The Kerker preconditioner as the inverse Thomas–Fermi dielectric function

Model and conventions

We use Hartree atomic units (ħ = mₑ = e = 4πε₀ = 1), so lengths are in bohr and energies in hartree. The system is jellium: spin-unpolarised electrons at zero temperature in a rigid, uniform positive background of number density n. The electron number density is ρ(r), and V(r) is the potential energy of one electron. The electrons interact through the Hartree potential, and the model has no exchange or correlation term.

The cell is a periodic cube of side L and volume Ω = L³, holding N = nΩ electrons. Fourier components are defined by

f(q) = (1/Ω) ∫ f(r) exp(−iq·r) d³r,

with the integral taken over the cell. The allowed wave vectors are 2π/L times a triple of integers, and q also denotes their length. Densities are truncated at q_max = 2π/ℓ, where the shortest wavelength ℓ is chosen so that L/ℓ is an integer of at least 2. The nonzero wave numbers then run from q_min = 2π/L to q_max, and both ends occur.

One pass of the self-consistent field (SCF) cycle takes an input density ρ_in, builds its potential, and returns an output density ρ_out. The residual is

R = ρ_out − ρ_in,

and self-consistency means R = 0. Both densities hold N electrons, so R(q = 0) = 0. A mixing scheme turns R into a step δρ, and the next input is ρ_in + δρ.

Problem 1. The density of states of the uniform gas

Find the Fermi wave number k_F, the Fermi energy E_F and the density of states per volume D(E_F), counting both spins, of an infinite uniform gas of density n.

Solution. Each spin direction has 1/(2π)³ states per unit volume of real space and of k space. Filling a sphere of radius k_F with both spins gives

n = 2 (4πk_F³/3)/(2π)³ = k_F³/(3π²),   E_F = k_F²/2.   (1)

The number of states per volume below an energy E is therefore (2E)^(3/2)/(3π²). Its derivative with respect to E is the density of states, √(2E)/π². At the Fermi energy,

D ≡ D(E_F) = k_F/π² = 3n/(2E_F).   (2)

Problem 2. The Thomas–Fermi response

The Thomas–Fermi model applies the infinite-gas relation (1) at each point, with a local Fermi wave number fixed by k_F(r)²/2 + V(r) = μ. The chemical potential μ is set by the electron number. Write down ρ_out, and find its linear response χ₀(q) to a small change δV of the potential about V = 0.

Solution. Inserting the local Fermi wave number into (1) gives, for μ > V(r),

ρ_out(r) = [2(μ − V(r))]^(3/2)/(3π²) = n [(μ − V(r))/E_F]^(3/2).   (3)

For V = 0 the electron number requires μ = E_F. Now put V = δV and μ = E_F + δμ, with |δV| ≪ E_F. To first order,

δρ_out(r) = (3n/(2E_F)) [δμ − δV(r)] = D [δμ − δV(r)].

The cell average of δρ_out has to vanish, so δμ equals the cell average of δV. The shift δμ thus cancels the q = 0 component and has no effect on the others. For q ≠ 0,

δρ_out(q) = χ₀ δV(q),   χ₀ = −D.   (4)

The minus sign says that electrons leave regions where their potential energy is raised. Because (3) is a local relation, χ₀ does not depend on q.

Problem 3. The dielectric function and the SCF Jacobian

(a) Add a weak external potential V_ext(q) and find the self-consistent total potential V(q). Define the dielectric function by ε(q) = V_ext(q)/V(q).

(b) With no external potential, let the input be ρ_in = n + Δ, where Δ is a small error of zero mean. Find the residual to first order in Δ.

Solution. The Hartree potential of the electrons and the background obeys Poisson's equation ∇²V_H = −4π(ρ − n). We set its mean to zero. For q ≠ 0,

V_H(q) = 4π ρ(q)/q².   (5)

(a) At self-consistency the density that produces V_H is the one given by (4), namely ρ(q) = −D V(q). Hence

V(q) = V_ext(q) − (4πD/q²) V(q).

Solving for V(q) gives

ε(q) = 1 − 4πχ₀/q² = 1 + k_TF²/q²,   (6)

where the Thomas–Fermi wave number k_TF is defined by

k_TF² = 4πD = 4k_F/π.   (7)

The second form follows from (2).

(b) The uniform density ρ_in = n gives V_H = 0 and ρ_out = n, so it is a self-consistent solution and Δ is the deviation from it. By (5) the error produces the potential 4πΔ(q)/q². By (4) the output then has the components

ρ_out(q) = −(k_TF²/q²) Δ(q).

Subtracting the input gives

R(q) = −ε(q) Δ(q).   (8)

The Jacobian of the residual with respect to the input density, taken at the uniform solution, is therefore diagonal in q with entries −ε(q). The function that screens an external potential also converts a density error into a residual. For q ≪ k_TF it magnifies the error by about k_TF²/q².

Problem 4. Linear mixing and the size of the cell

Linear mixing takes δρ = αR with a constant α > 0. Within the linearised model (8), find the values of α for which an arbitrary error decays. Then find the best α, and the number of steps that guarantees a reduction of the error norm (Σ|Δ(q)|²)^(1/2) by a factor τ < 1.

Solution. One step changes each component of the error according to

Δ(q) → [1 − αε(q)] Δ(q).   (9)

All components decay if and only if |1 − αε(q)| < 1 for every allowed q. Since ε decreases with q, the longest wave sets the condition:

α < 2/ε(q_min) = 2/[1 + (k_TF L/2π)²].   (10)

For α = 1 the factor in (9) is −k_TF²/q². Once L exceeds 2π/k_TF, the longest wave changes sign and grows at each such step. We call this growing oscillation charge sloshing.

To find the best α, consider more generally factors 1 − αλ with λ between positive bounds λ_min and λ_max. Their largest modulus is the larger of 1 − αλ_min and αλ_max − 1. The first expression falls with α and the second rises, so the maximum is smallest where they are equal. This gives the best mixing parameter and the contraction factor η:

α_opt = 2/(λ_min + λ_max),   η = (κ − 1)/(κ + 1),   κ = λ_max/λ_min.   (11)

Each step multiplies the error norm by at most η. A reduction by τ is guaranteed after m steps, with

m = ln(1/τ)/ln(1/η), rounded up to an integer.   (12)

For linear mixing λ = ε(q), so the condition number is κ = ε(q_min)/ε(q_max). As κ grows, ln(1/η) = ln[(κ + 1)/(κ − 1)] approaches 2/κ, and m approaches (κ/2) ln(1/τ). At fixed q_max and large L this becomes

m ≈ k_TF² L² ln(1/τ)/[8π² ε(q_max)].   (13)

The step count of optimal linear mixing grows as L², or as N^(2/3) at fixed density.

Problem 5. The Newton step

Find the step δρ that cancels the residual to first order, using the Jacobian at the uniform solution. Find also the change of the Hartree potential caused by this step.

Solution. By (8), adding δρ to the input changes the residual from R(q) to R(q) − ε(q) δρ(q). Setting the new residual to zero gives the Newton step

δρ(q) = R(q)/ε(q) = R(q) q²/(q² + k_TF²).   (14)

Kerker mixing with a screening parameter k₀ > 0 is defined by

δρ(q) = α P(q) R(q),   P(q) = q²/(q² + k₀²).   (15)

Comparison with (14) shows that for k₀ = k_TF the Kerker preconditioner P is the inverse Thomas–Fermi dielectric function, and that with α = 1 Kerker mixing is the Newton step.

Inserting (8) into (14) gives δρ(q) = −Δ(q). In the linearised model a single step thus removes the error at every q, whatever the size of the cell. The step has no q = 0 component, so it conserves the electron number. The weight 1/ε tends to 1 for q ≫ k_TF, equals 1/2 at q = k_TF, and falls as q²/k_TF² for q ≪ k_TF.

By (5), the step changes the Hartree potential by

δV_H(q) = 4π R(q)/(q² + k_TF²).

The factor q² in the preconditioner has cancelled the 1/q² of the Coulomb interaction. With (7) it follows that |δV_H(q)| ≤ |R(q)|/D at every q, a bound that does not contain L.

Problem 6. The same step in real space

Write (14) as an operation on the function R(r), continued periodically through all space.

Solution. Split the weight as

q²/(q² + k_TF²) = 1 − k_TF²/(q² + k_TF²).

The second term is the Fourier integral of the kernel

K(y) = k_TF² exp(−k_TF y)/(4πy),

where y is the distance from the origin. To verify this, integrate over the directions first, which turns the plane wave into 4π sin(qy)/(qy). The radial integral that remains is

(k_TF²/q) ∫₀^∞ exp(−k_TF y) sin(qy) dy = k_TF²/(q² + k_TF²).

By the convolution theorem,

δρ(r) = R(r) − ∫ K(|r − r′|) R(r′) d³r′,   (16)

with the integral taken over all space. The kernel is positive, and the limit q → 0 of its Fourier integral shows that it integrates to 1. The Newton step is therefore the residual minus a local average of the residual, with a weight that decays over the screening length 1/k_TF.

Problem 7. A screening parameter that differs from k_TF

Apply (15) with k₀ ≠ k_TF to the linearised model. Show that α can be chosen so that the contraction factor has a bound below 1 that is independent of L and q_max.

Solution. Combining (8) and (15), one step multiplies Δ(q) by 1 − αλ(q), where

λ(q) = P(q) ε(q) = (q² + k_TF²)/(q² + k₀²) = 1 + (k_TF² − k₀²)/(q² + k₀²).

The last form shows that λ is monotonic in q. It runs from s = k_TF²/k₀² at q → 0 to 1 at q → ∞, so in any cell all values of λ lie between s and 1. Using these two bounds in (11) gives

α₀ = 2/(1 + s),   η₀ = |s − 1|/(s + 1) = |k_TF² − k₀²|/(k_TF² + k₀²).   (17)

For any k₀ > 0 we have η₀ < 1. Equation (12) with η₀ in place of η then gives a sufficient number of steps that contains neither L nor q_max. The L² growth in (13) is removed because P vanishes as q² where ε diverges as 1/q². The value of k₀ sets the remaining rate, and η₀ vanishes at k₀ = k_TF.

Problem 8. What the linearisation leaves behind

Take ρ_in = n + a cos qx, with an allowed wave number q such that 2q ≤ q_max. Expand the nonlinear map (3) to second order in a, and find the error left after one step (14).

Solution. By (5) the potential is V = uE_F cos qx, with the dimensionless amplitude

u = 4πa/(q²E_F) = (2/3)(k_TF²/q²)(a/n).   (18)

The second form uses (2) and (7). The premise |δV| ≪ E_F of Problem 2 is |u| ≪ 1, which requires |a|/n ≪ (3/2) q²/k_TF².

Write μ = E_F(1 + w). Since V has zero mean, w vanishes to first order. The binomial expansion of (3) gives

ρ_out/n = (1 + w − u cos qx)^(3/2) = 1 − (3/2)u cos qx + (3/2)w + (3/8)u² cos²qx + O(u³).

Now use cos²qx = (1 + cos 2qx)/2. Conservation of the electron number requires (3/2)w + (3/16)u² = 0, so w = −u²/8 to this order. By (18), (3/2)nu = (k_TF²/q²)a, and the residual is

R = −ε(q) a cos qx + (3/16) n u² cos 2qx + O(u³).

The step (14) divides the first term by ε(q), which cancels the input error. It multiplies the second term by 4q²/(4q² + k_TF²). To second order the new error is therefore a₂ cos 2qx, with

a₂ = (3/16) n u² · 4q²/(4q² + k_TF²) = k_TF⁴ a²/[3n q²(4q² + k_TF²)].   (19)

One step turns an error of first order in a into one of second order, at half the wavelength.

Problem 9. Aluminium as jellium

Model bulk Al as jellium with r_s = 2.07 bohr, where r_s is the radius of the sphere that holds one electron on average.

(a) Find k_TF and the Newton step.

(b) For cubes of side 10, 20, 40 and 80 bohr, with ℓ = 1 bohr and τ = 10⁻⁶, compare optimal linear mixing with the Newton step in the linearised model.

(c) Repeat the step count for Kerker mixing with an assumed parameter k₀ = 0.8 bohr⁻¹.

(d) In the cube of side 40 bohr, follow a cosine error with q = q_min and a/n = 0.001 through one step.

Solution. (a) The definition of r_s gives n = 3/(4πr_s³), and (1) then gives k_F = (9π/4)^(1/3)/r_s. With (2) and (7),

n = 0.0269 bohr⁻³
k_F = 0.927 bohr⁻¹
E_F = 0.430 hartree = 11.7 eV
D = 0.0939 hartree⁻¹ bohr⁻³
k_TF = 1.086 bohr⁻¹ = 2.05 Å⁻¹

The screening length is 1/k_TF = 0.487 Å. With q in bohr⁻¹, the Newton step for this model of Al is

δρ(q) = R(q) q²/(q² + 1.180).

Without the preconditioner, mixing with α = 1 sloshes in any cube whose side exceeds 2π/k_TF = 5.78 bohr, or 0.306 nm.

(b) At the cutoff, ε(q_max) = 1.030. Equations (6) and (10) to (12) give the following values, with the mixing parameters and m referring to linear mixing.

L (bohr) | ε(q_min) | 1/ε(q_min) | upper limit of α | α_opt | steps m
10 | 3.99 | 0.251 | 0.5012 | 0.3984 | 27
20 | 13.0 | 0.0772 | 0.1543 | 0.1430 | 87
40 | 48.8 | 0.0205 | 0.04095 | 0.04010 | 328
80 | 192 | 0.00520 | 0.01040 | 0.01034 | 1291

The last doubling of L multiplies m by 3.94, close to the factor 4 of (13). Linear mixing has to apply the small α set by the longest wave to every wave. The Newton step gives the longest wave the weight 1/ε(q_min) listed in the table and the shortest wave the weight 0.971. It removes the linearised error in one step in each of the four cells.

(c) With the assumed k₀ we have s = 1.84. Equation (17) gives α₀ = 0.703 and η₀ = 0.297. By (12), 12 steps suffice in a cube of any size, which is fewer than linear mixing needs in the smallest cell of the table.

The number of steps $m$ that guarantees an error reduction by τ = 10⁻⁶ in the linearised model is plotted against the cell side $L$, treated as continuous, for $r_s$ = 2.07 bohr and ℓ = 1 bohr. The count for optimal linear mixing approaches the $L^2$ law (13) as the cell grows. The bound of 12 steps for Kerker mixing with $k_0$ = 0.8 bohr⁻¹ and the single Newton step, which corresponds to $k_0 = k_{\mathrm{TF}}$, do not depend on $L$.

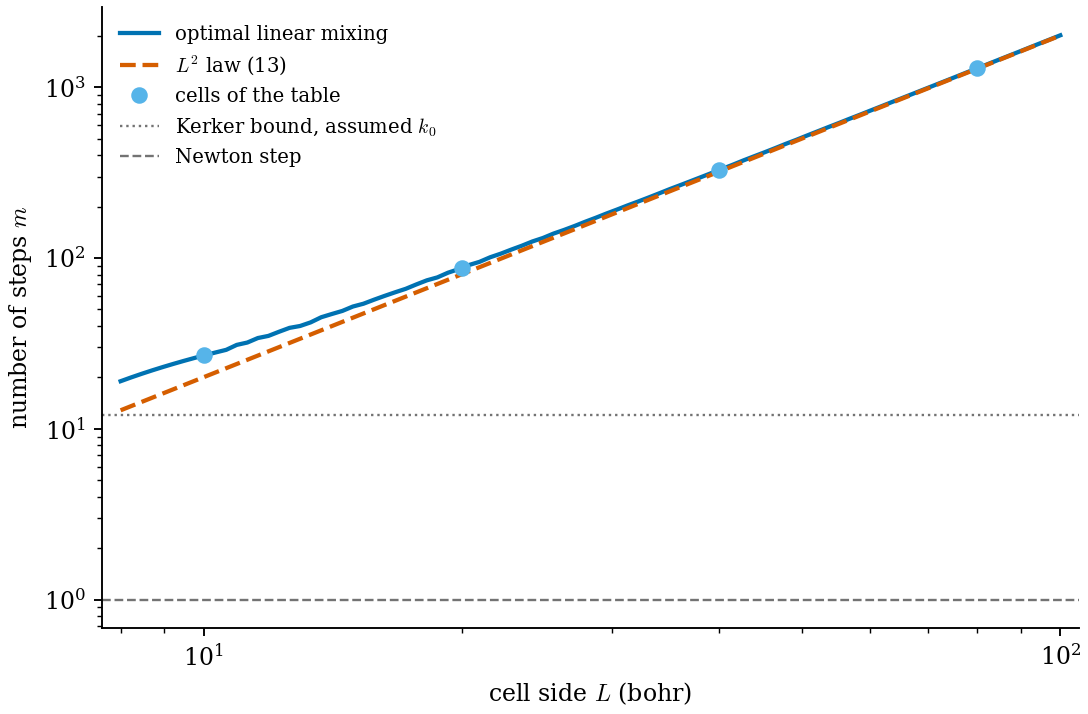

(d) Equation (18) gives u = 0.0319, so the premise |u| ≪ 1 holds. An unpreconditioned step with α = 1 multiplies the error by −k_TF²/q_min² = −47.8 to first order. The Newton step (14) cancels the first-order error and leaves, by (19), a second harmonic of amplitude a₂ = 1.47 × 10⁻⁵ n, which is 0.0147 times the starting amplitude.